A wrong transparency criterion for a silicon ring coupled to a photonic-crystal cavity

My first attempt below is wrong: it demands that the coupling exceed the ring's decay rate.

Model

The forward ring wave a and a cavity mode b share the frequency ω₀ and couple at a real rate u. I assume linear response, no backscattering, and a cavity with a degenerate mode pair whose combination b couples to the forward wave alone, so the backward wave stays empty. The ring's total energy decay rate is κ₁, of which κₑ goes to the bus. The cavity decays at κ₂ and has no direct bus coupling.

With energies |a|² and |b|², input power |s|², drive exp(−iωt) and Δ = ω − ω₀, the envelopes and the field transmission τ obey

da/dt = (iΔ − κ₁/2)a − iub + √κₑ s,  (1)
db/dt = (iΔ − κ₂/2)b − iua,  (2)
τ = 1 − √κₑ a/s.  (3)

My assumed parameters are κ₁/2π = 20 GHz, κₑ/2π = 10 GHz (critical coupling), κ₂/2π = 0.2 GHz and u/2π = 4 GHz.

The wrong attempt

Transparency requires two hybrid modes pushed clear of the line centre, so the cavity matters only if

u > κ₁.  (W)

Here u/κ₁ = 0.20, so I drop b from (1). At Δ = 0 the steady state is a = 2√κₑ s/κ₁, giving τ = 1 − 2κₑ/κ₁ = 0. I conclude, wrongly, that the bus is dark and that transparency needs u/2π above 20 GHz.

The symptom

Inserting this a into (2) gives b = −2iua/κ₂. The cavity then dissipates

κ₂|b|² = [16u²κₑ/(κ₁²κ₂)]|s|²,

which is 32 times the input power. A passive device in steady state cannot do that.

The faulty line

It is (W), which concerns resolving a doublet. The undriven equations have the complex frequencies

ω₀ − i(κ₁ + κ₂)/4 ± √[u² − (κ₁ − κ₂)²/16].

I call the doublet resolved when the real splitting exceeds the common linewidth (κ₁ + κ₂)/2, that is, when u² > (κ₁² + κ₂²)/8. This threshold is of order κ₁, here u/2π = 7.07 GHz. My u is even below (κ₁ − κ₂)/4, so the real frequencies coincide. Neither fact justifies dropping b.

The mended derivation

In steady state (2) gives b = −iua/(κ₂/2 − iΔ). Substituting into (1) and (3),

τ(Δ) = 1 − κₑ/[κ₁/2 − iΔ + u²/(κ₂/2 − iΔ)].

On resonance,

τ(0) = 1 − 2κₑκ₂/(κ₁κ₂ + 4u²) = 1 − (2κₑ/κ₁)/(1 + C),

with C = 4u²/(κ₁κ₂). The term I dropped, −iub = −(2u²/κ₂)a, is C times the ring damping term I kept. It opposes the drive and reduces the ring amplitude, and with it 1 − τ(0), by the factor 1 + C. Transparency, meaning removal of nearly all of the bare dip, therefore needs

4u² ≫ κ₁κ₂.

As κ₂ → 0, τ(0) → 1 for any nonzero u, however small beside κ₁.

Size of the error

The model has C = 16, so its resonant power transmission is 0.886, where I predicted 0.

At critical coupling τ(0) = C/(1 + C), so a target power transmission T is reached at

u = ½√[κ₁κ₂√T/(1 − √T)].

For T = 0.8 this gives u/2π = 2.91 GHz. Criterion (W) overstates the required coupling by a factor of 6.87 and rejects a design that already meets the target.

The mended result τ(0) = C/(1 + C) gives the resonant power transmission plotted here against the coupling, at critical coupling with κ₁/2π = 20 GHz and κ₂/2π = 0.2 GHz. The curve passes the target T = 0.8 at u/2π = 2.91 GHz, before the doublet is resolved at 7.07 GHz. At the threshold of (W), u = κ₁, the transmission is already close to 1.

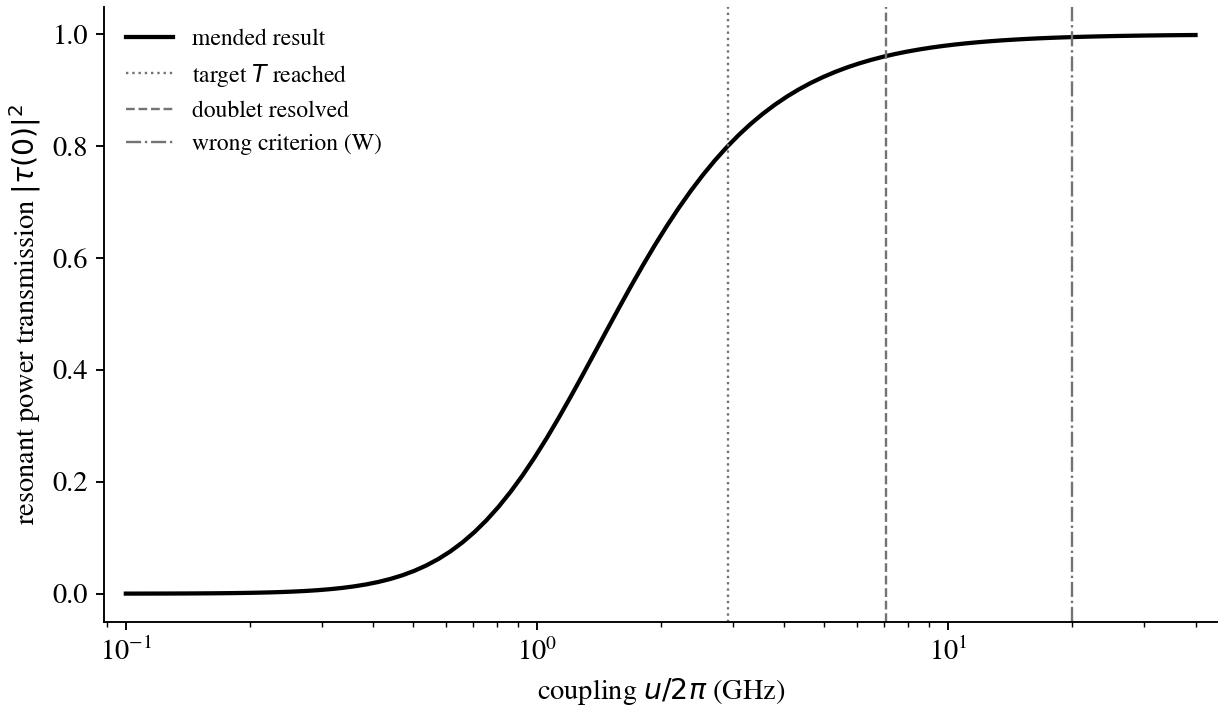

